# The two-wave gap at X: margin comments on the waves left out

**The line under comment.** A lossless, nonmagnetic crystal has a permittivity $\varepsilon(\mathbf r)$ that is periodic in the plane and constant along the axis $z$. Let $\varepsilon_{\mathbf G}$ be its Fourier coefficient at the reciprocal vector $\mathbf G$, and $\varepsilon_0$ its mean; both are relative permittivities. Light travels in the plane. Where $|\mathbf k|=|\mathbf k-\mathbf G|$, keeping the waves $\mathbf k$ and $\mathbf k-\mathbf G$ gives a relative frequency splitting

$$\frac{\Delta\omega}{\omega}=\frac{|\varepsilon_{\mathbf G}|}{\varepsilon_0}\quad(\mathbf E\parallel z),\qquad \frac{\Delta\omega}{\omega}=\frac{|\varepsilon_{\mathbf G}|}{\varepsilon_0}\,|\cos\theta|\quad(\mathbf E\text{ in plane}),$$

to first order in the modulation, with $\theta$ the angle between $\mathbf k$ and $\mathbf k-\mathbf G$. The assumption examined here is that no third wave takes part.

**"At the X point."** For a square lattice of period $a$, put $q=\pi/a$, $\mathbf k=q(1,0)$ and $\mathbf G=2q(1,0)$. The partner wave is $\mathbf k'=\mathbf k-\mathbf G=-\mathbf k$. Hence $|\cos\theta|=1$, and the two polarisations have the same gap in first order. "Gap" means here the splitting of the two lowest modes at X, divided by their mean frequency.

**"The Fourier coefficient."** Take square holes of side $sa$, centred on the lattice points, with sides along the lattice axes. The host has permittivity $\varepsilon_h$, the filled hole $\varepsilon_f$, and $\Delta=\varepsilon_f-\varepsilon_h$. The integral over the hole factorises. With $\varepsilon_{mn}$ denoting the coefficient at $2q(m,n)$,

$$\varepsilon_{mn}=\Delta\,S_mS_n,\qquad S_m=\frac{\sin(m\pi s)}{m\pi},\qquad S_0=s,$$

for $(m,n)\neq(0,0)$, while the mean is $\varepsilon_0=\varepsilon_h+\Delta s^2$. The factor $S_m$ is the one that appears for layers of filling fraction $s$, where $\varepsilon_m=\Delta S_m$.

## Where the assumption enters

**"Insert plane waves."** For $\mathbf E\parallel z$ the wave equation is $-\nabla^2E=\Lambda\,\varepsilon(\mathbf r)E$ with $\Lambda=\omega^2/c^2$. The waves present at X are

$$\mathbf k_j=q(2m+1,\,2n),\qquad m,n\text{ integers}.$$

Here $(0,0)$ is $\mathbf k$ and $(-1,0)$ is $\mathbf k'$. Writing $\varepsilon_{jl}$ for the coefficient at $\mathbf k_j-\mathbf k_l$, the amplitudes obey

$$k_j^2e_j=\Lambda\sum_l\varepsilon_{jl}\,e_l .$$

**"Keep the degenerate pair."** This is the step in question: every $e_j$ except $e_{\mathbf k}$ and $e_{\mathbf k'}$ is set to zero. Two equations remain, and their solutions are

$$q^2=\Lambda(\varepsilon_0\pm\varepsilon_{10}).$$

The upper sign belongs to $e_{\mathbf k}=e_{\mathbf k'}$, a field $\cos(qx)$ with its maximum at the hole centre.

**"Hence the relative gap."** Set $x=|\varepsilon_{10}|/\varepsilon_0$. The edge frequencies are proportional to $(1\pm x)^{-1/2}$, so their difference over their mean is

$$\frac{2\left(1-\sqrt{1-x^2}\right)}{x}=x+\frac{x^3}{4}+\dots$$

There is no term in $x^2$. The square root therefore changes the gap in third order, and a second-order change has to come from the discarded waves.

## The first correction, for E along the hole axis

**"The other amplitudes vanish."** They do not. The equation for a discarded wave, to first order in the modulation and with $\Lambda=q^2/\varepsilon_0$, gives

$$e_j=\frac{q^2}{\varepsilon_0}\,\frac{\varepsilon_{j\mathbf k}e_{\mathbf k}+\varepsilon_{j\mathbf k'}e_{\mathbf k'}}{k_j^2-q^2}.$$

The denominator follows from the labels:

$$k_j^2-q^2=4q^2\,[\,m(m+1)+n^2\,].$$

It is positive for every discarded wave, and its smallest value is $4q^2$, at $\mathbf k_j=q(\pm1,\pm2)$. No further wave is degenerate with the pair, so the elimination is regular.

**Put them back.** Inserting $e_j$ into the equations for $\mathbf k$ and $\mathbf k'$ restores the two-wave form with altered coefficients:

$$q^2=\Lambda\,[\,\varepsilon_0+\sigma\pm(\varepsilon_{10}+\delta)\,],$$

$$\sigma=\frac1{\varepsilon_0}\sum_j{}'\,\frac{q^2\varepsilon_{\mathbf kj}^2}{k_j^2-q^2},\qquad
\delta=\frac1{\varepsilon_0}\sum_j{}'\,\frac{q^2\,\varepsilon_{\mathbf kj}\varepsilon_{j\mathbf k'}}{k_j^2-q^2}.$$

The prime leaves out $\mathbf k$ and $\mathbf k'$. The mirror $x\to-x$ makes $\sigma$ the same for both waves.

**Two jobs, two orders.** The term $\sigma$ is positive and moves both edges down together. It enters the relative gap through $|\varepsilon_{10}|/(\varepsilon_0+\sigma)$, hence in third order. The term $\delta$ is a detour: light scatters from $\mathbf k'$ to $\mathbf k_j$ and from there to $\mathbf k$. It adds to the direct coupling $\varepsilon_{10}$ and changes the gap in second order.

**The result.** For $\varepsilon_{10}\ne0$ and a modulation weak enough that $1+C>0$,

$$\frac{\Delta\omega}{\omega}=\frac{|\varepsilon_{10}|}{\varepsilon_0}\,(1+C),\qquad C=\frac{\delta}{\varepsilon_{10}},$$

up to terms of third order. For the square holes,

$$C=\frac{\Delta}{\varepsilon_0S_0S_1}\sum_{m,n}{}'\,S_mS_{m+1}S_n^2\,W_{mn},\qquad W_{mn}^{\,z}=\frac{1}{4[m(m+1)+n^2]} .$$

**Which waves matter first?** The four waves $q(\pm1,\pm2)$ each have weight $1/4$ and the same product $\varepsilon_{10}\varepsilon_{11}$. Together they give $C=\varepsilon_{11}/\varepsilon_0$. Adding $q(\pm3,0)$ and $q(\pm3,\pm2)$ gives

$$C^{\,z}_{12}=\frac1{\varepsilon_0}\left[\varepsilon_{11}+\frac{\varepsilon_{20}}4+\frac{\varepsilon_{11}\varepsilon_{21}}{3\,\varepsilon_{10}}\right].$$

The subscript counts the waves in the basis, the original pair included.

**What the absolute value hid.** Reverse the sign of the modulation $\varepsilon(\mathbf r)-\varepsilon_0$ at fixed mean. The first-order gap stays the same because it contains $|\varepsilon_{10}|$. The correction $C$ is linear in the modulation and changes sign. Where $C\ne0$, second order thus distinguishes a pattern from its inverse.

## The same assumption, for E in the plane

**"The same times $|\cos\theta|$."** For this polarisation the magnetic field lies along $z$. With $\eta=1/\varepsilon$, its amplitudes obey

$$\Lambda h_j=\sum_l\eta_{jl}\,(\mathbf k_j\cdot\mathbf k_l)\,h_l .$$

Keeping two waves gives $\Lambda=k^2(\eta_0\pm|\eta_{\mathbf G}||\cos\theta|)$. The quoted first-order gap follows from $\eta_0=1/\varepsilon_0$ and $\eta_{\mathbf G}=-\varepsilon_{\mathbf G}/\varepsilon_0^2$.

**Expand $\eta$ as far as the detours.** A second-order result needs the next term of $1/\varepsilon$ as well. Between $\mathbf k$ and $\mathbf k'$,

$$\eta_{\mathbf k\mathbf k'}=-\frac{\varepsilon_{10}}{\varepsilon_0^2}+\frac1{\varepsilon_0^3}\sum_j{}'\varepsilon_{\mathbf kj}\varepsilon_{j\mathbf k'} .$$

This is multiplied by $\mathbf k\cdot\mathbf k'=-q^2$. Eliminating the discarded waves adds

$$\frac1{\varepsilon_0^3}\sum_j{}'\,\varepsilon_{\mathbf kj}\varepsilon_{j\mathbf k'}\,\frac{(\mathbf k\cdot\mathbf k_j)^2}{k_j^2-q^2},$$

where $\mathbf k_j\cdot\mathbf k'=-\mathbf k\cdot\mathbf k_j$ has been used. Since $(\mathbf k\cdot\mathbf k_j)^2=q^4(2m+1)^2$, the two sums combine into the earlier formula for $C$ with a new weight:

$$W_{mn}^{\,xy}=\frac{(2m+1)^2}{4[m(m+1)+n^2]}-1=\frac{1-4n^2}{4[m(m+1)+n^2]} .$$

**A check by geometry.** For $n=0$ the two weights agree. Layers stacked along $x$ couple $\mathbf k$ to waves with $n=0$, so at normal incidence their gap does not depend on polarisation, as symmetry demands.

**The degeneracy at X is lifted.** For $q(\pm1,\pm2)$ the weight changes from $1/4$ to $-3/4$. These four waves now contribute $-3\varepsilon_{11}/\varepsilon_0$, opposite in sign and three times as large. The twelve-wave form is

$$C^{\,xy}_{12}=\frac1{\varepsilon_0}\left[-3\varepsilon_{11}+\frac{\varepsilon_{20}}4-\frac{\varepsilon_{11}\varepsilon_{21}}{\varepsilon_{10}}\right].$$

## How large it is for shallow-contrast holes

**The model.** A SiN-like host has the assumed permittivity $\varepsilon_h=$ 4.0, and the filled holes have the assumed permittivity $\varepsilon_f=$ 3.0. The holes extend without end along $z$. The period is 400 nm and the side fraction is $s=$ 0.6. All results below belong to this model.

**First order.** The mean permittivity is 3.64, and $\varepsilon_{10}=$ −0.182. The two-wave gap is 4.99 % for both polarisations. It is centred, to lowest order, at the vacuum wavelength $2a\sqrt{\varepsilon_0}=$ 1530 nm.

**How much of a third wave is there?** In the mode with $e_{\mathbf k}=e_{\mathbf k'}$, each wave $q(\pm1,\pm2)$ has the relative amplitude $(\varepsilon_{10}+\varepsilon_{11})/(4\varepsilon_0)=$ −0.0188.

**Second order.** The sums run over $m$ from 0 to 19 and $n$ from 0 to 99, together with the mirror partners $m\to-1-m$ and $n\to-n$. Widths in wavelength are the relative gaps multiplied by $2a\sqrt{\varepsilon_0}$, which is consistent to second order.

| Quantity | $\mathbf E\parallel z$ | $\mathbf E$ in plane |
|---|---|---|
| Two-wave gap (%) | 4.99 | 4.99 |
| $C$ from $q(\pm1,\pm2)$ (%) | −2.52 | 7.55 |
| $C$ from the full sum (%) | −2.10 | 10 |
| Corrected gap (%) | 4.89 | 5.50 |
| Change of width (nm) | −1.6 | 7.7 |

**Reading the signs.** The hole has the lower permittivity, and here $\varepsilon_{11}<0$. The detours narrow the gap for $\mathbf E\parallel z$ and widen it for $\mathbf E$ in the plane. The in-plane correction is the larger of the two.

The permittivity $\varepsilon_f$ of the filled holes is varied in the plot of $C$ from the full sum, with $\varepsilon_h=$ 4.0 and $s=$ 0.6 held fixed. Both corrections vanish where the holes match the host and change sign there. On either side the two polarisations have corrections of opposite sign, with the in-plane one larger in magnitude.

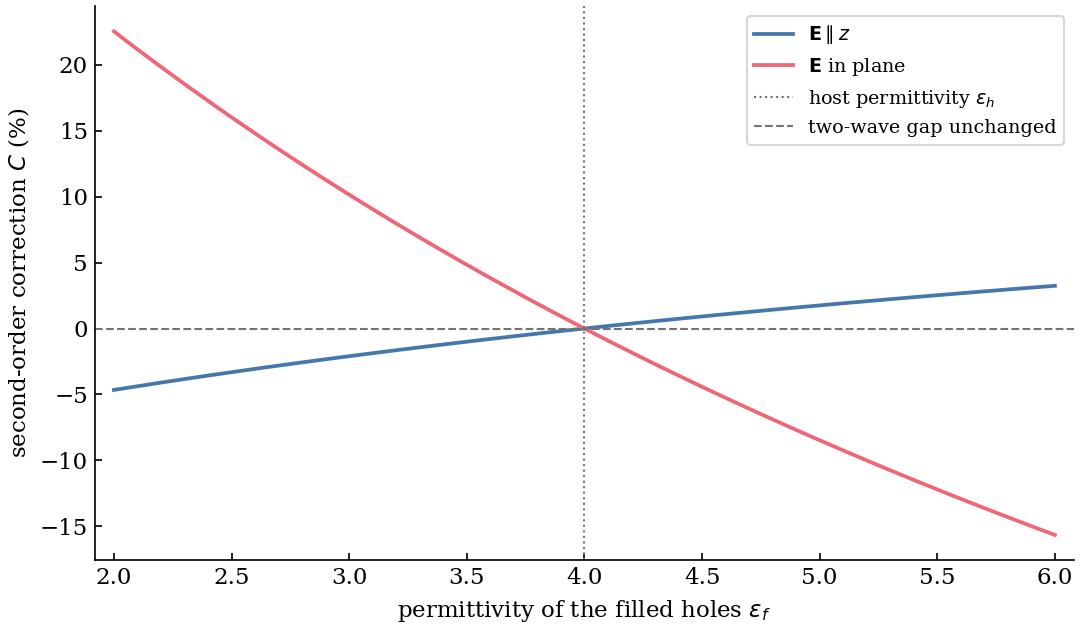

**A test without perturbation theory.** For $\mathbf E\parallel z$, take the thirty waves with $|k_x|\le5q$ and $|k_y|\le4q$ and diagonalise the amplitude equations at the full contrast. The gap is then 4.87 %. The corrected formula lies closer to this value than the two-wave formula does.